# Tunnel ionisation of D⁻ and D⁰ at zero temperature

**Model.** I take one electron of isotropic mass $m$ with potential energy $-eFz$, $F>0$. For D⁻ I follow the outer electron: the donor it leaves is neutral, so I replace it by one zero-range site with one level at $-E_T$. For D⁰ the core left behind is charged, and the level is hydrogenic. $w$ is the decay rate of the occupation.

## Zero-range site

Let $\hbar\kappa=\sqrt{2mE_T}$. The site is the boundary condition $\psi\propto 1/r-\kappa$ at $r\to0$. With $l=(\hbar^2/2meF)^{1/3}$ I write $E=-eFl\,s$; without field shift, $s_0=\kappa^2l^2$.

Along $z$, the outgoing Green function of $(H-E)^{-1}$ at the origin is $\pi\,\mathrm{Ai}(s)\mathrm{Ci}(s)/(eFl^2)$, with $\mathrm{Ci}=\mathrm{Bi}+i\,\mathrm{Ai}$. Summing over transverse energy gives $\int_s^\Lambda \mathrm{Ai}\,\mathrm{Ci}\,dt$. The $1/r$ singularity does not depend on the field, so I subtract its zero-field cutoff term $\sqrt\Lambda/\pi$. Since

$$\frac{d}{ds}\left[\mathrm{Ai}'\mathrm{Ci}'-s\,\mathrm{Ai}\,\mathrm{Ci}\right]=-\mathrm{Ai}\,\mathrm{Ci},$$

the boundary condition becomes one closed equation for the complex level:

$$\mathrm{Ai}'(s)\mathrm{Ci}'(s)-s\,\mathrm{Ai}(s)\mathrm{Ci}(s)=-\frac{\sqrt{s_0}}{\pi}.$$

I put $s=s_r+i\sigma$, with $\sigma=\hbar w/(2eFl)$, and keep first order in the width. The real part fixes $s_r$:

$$\mathrm{Ai}'(s_r)\mathrm{Bi}'(s_r)-s_r\mathrm{Ai}(s_r)\mathrm{Bi}(s_r)=-\frac{\sqrt{s_0}}{\pi}.$$

The imaginary part gives

$$w=\frac{2eFl}{\hbar}\,\frac{\mathrm{Ai}'(s_r)^2-s_r\mathrm{Ai}(s_r)^2}{\mathrm{Ai}(s_r)\mathrm{Bi}(s_r)} .$$

For weak field, $s_0\to\infty$. The numerator tends to $e^{-4s_r^{3/2}/3}/(8\pi s_r)$ and the denominator to $1/(2\pi\sqrt{s_r})$. The next term of $\mathrm{Ai}\,\mathrm{Bi}$ gives $s_r-s_0\to1/(16s_0^2)$. This changes the exponent by an amount of order $s_0^{-3/2}$, which vanishes. Hence

$$\boxed{w\to\frac{eF}{2\sqrt{2mE_T}}\exp\left(-\frac{4\sqrt{2m}\,E_T^{3/2}}{3e\hbar F}\right)}$$

## Hydrogenic ground state

Let $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$, $E_R^*=\hbar^2/(2ma^{*2})$ and $F_0=2E_R^*/(ea^*)$. I measure length in $a^*$, energy in $2E_R^*$, and set $f=F/F_0$.

With $\xi=r+z$, $\eta=r-z$ and $\psi=\chi(\xi)e^{-\eta/2}/\sqrt\xi$, the leading weak-field equation is $\chi''+p^2\chi=0$, where

$$p^2=-\frac14+\frac1{2\xi}+\frac1{4\xi^2}+\frac{f\xi}4 .$$

Parity makes the energy shift $O(f^2)$, and the separation constant shifts by $O(f)$. Over a barrier of length about $1/f$ their effect on $\ln w$ vanishes as $f\to0$.

I match to $\psi=e^{-r}/\sqrt\pi$ at $1\ll\xi_0\ll f^{-1/2}$. WKB continuation to the outgoing wave gives

$$|\chi|^2=\frac{\xi_0}{2\pi p}\exp\left(-\xi_0-2\int_{\xi_0}^{\xi_1}|p|\,d\xi\right),$$

with $\xi_1$ the outer turning point. At large $\xi$ the velocity is $2p$ and the area element is $\pi\xi\,d\eta$, so the flux is $2\pi p|\chi|^2$. Under the barrier,

$$2|p|\simeq\sqrt{1-f\xi}-\frac{1}{\xi\sqrt{1-f\xi}} .$$

The first term integrates to $2/(3f)-\xi_0$, the second to $-\ln[4/(f\xi_0)]$. The matching point cancels:

$$\boxed{w=4\,\frac{2E_R^*}{\hbar}\,\frac{F_0}{F}\exp\left(-\frac{2F_0}{3F}\right)}$$

## Numbers for a silicon-like model

I use $\varepsilon=$ 11.7 (Si, 300 K, Ioffe Institute), held fixed in this zero-temperature model, with assumed $m=$ 0.3 $m_e$ and assumed $E_T=$ 2 meV. I compare the first-order width of the closed equation with the weak-field formula:

| $F$ (V/cm) | $w$, Airy (s⁻¹) | $w$, weak field (s⁻¹) | ratio |
|---|---|---|---|
| 100 | 1.72 × 10⁻⁴ | 1.77 × 10⁻⁴ | 0.968 |
| 200 | 6150 | 6550 | 0.939 |
| 400 | 4.98 × 10⁷ | 5.63 × 10⁷ | 0.884 |

The ratio climbs towards 1 as the field falls, as the limit requires.

At each field the ratio lies closer to unity for a deeper level, so the weak-field formula holds up to higher fields there. The curves show the first-order width of the closed equation divided by the weak-field rate, against $F$, for $E_T=$ 1, 2 and 4 meV, with $m=$ 0.3 $m_e$ held fixed.

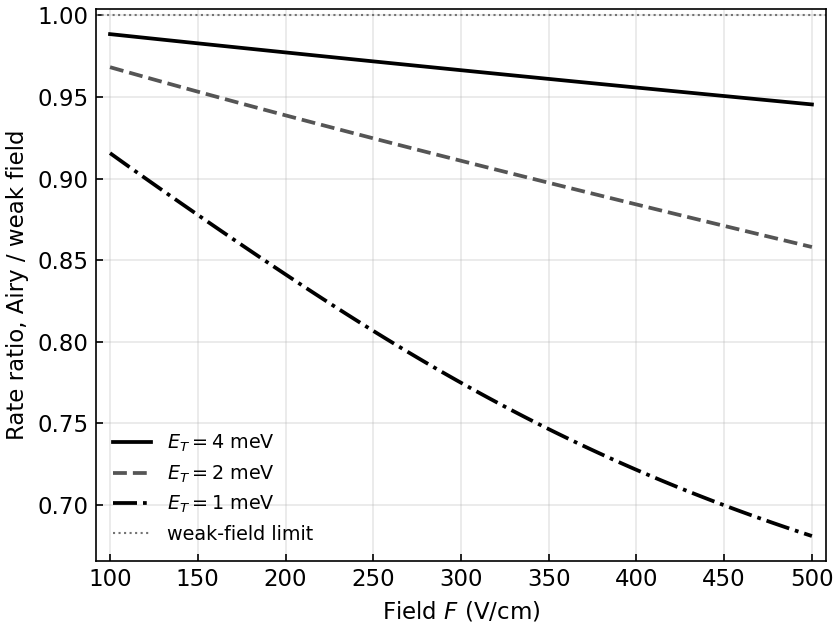

For D⁰ the same model gives $a^*=$ 2.06 nm, $E_R^*=$ 29.8 meV and $F_0=$ 2.89 × 10⁵ V/cm. At 10000 V/cm, the hydrogenic formula gives $w=$ 4.51 × 10⁷ s⁻¹.

## What the comparison says

The zero-range exponent equals $(2F_0/3F)(E_T/E_R^*)^{3/2}$. For equal exponents, D⁰ therefore needs a field $(E_R^*/E_T)^{3/2}=$ 57.6 times that of D⁻ in this model.

If I set $E_T=E_R^*$, the exponents coincide, and the hydrogenic rate is larger by $8(F_0/F)^2$. At 10000 V/cm this factor is 6680. The Coulomb tail thus leaves the leading exponent unchanged and raises the prefactor.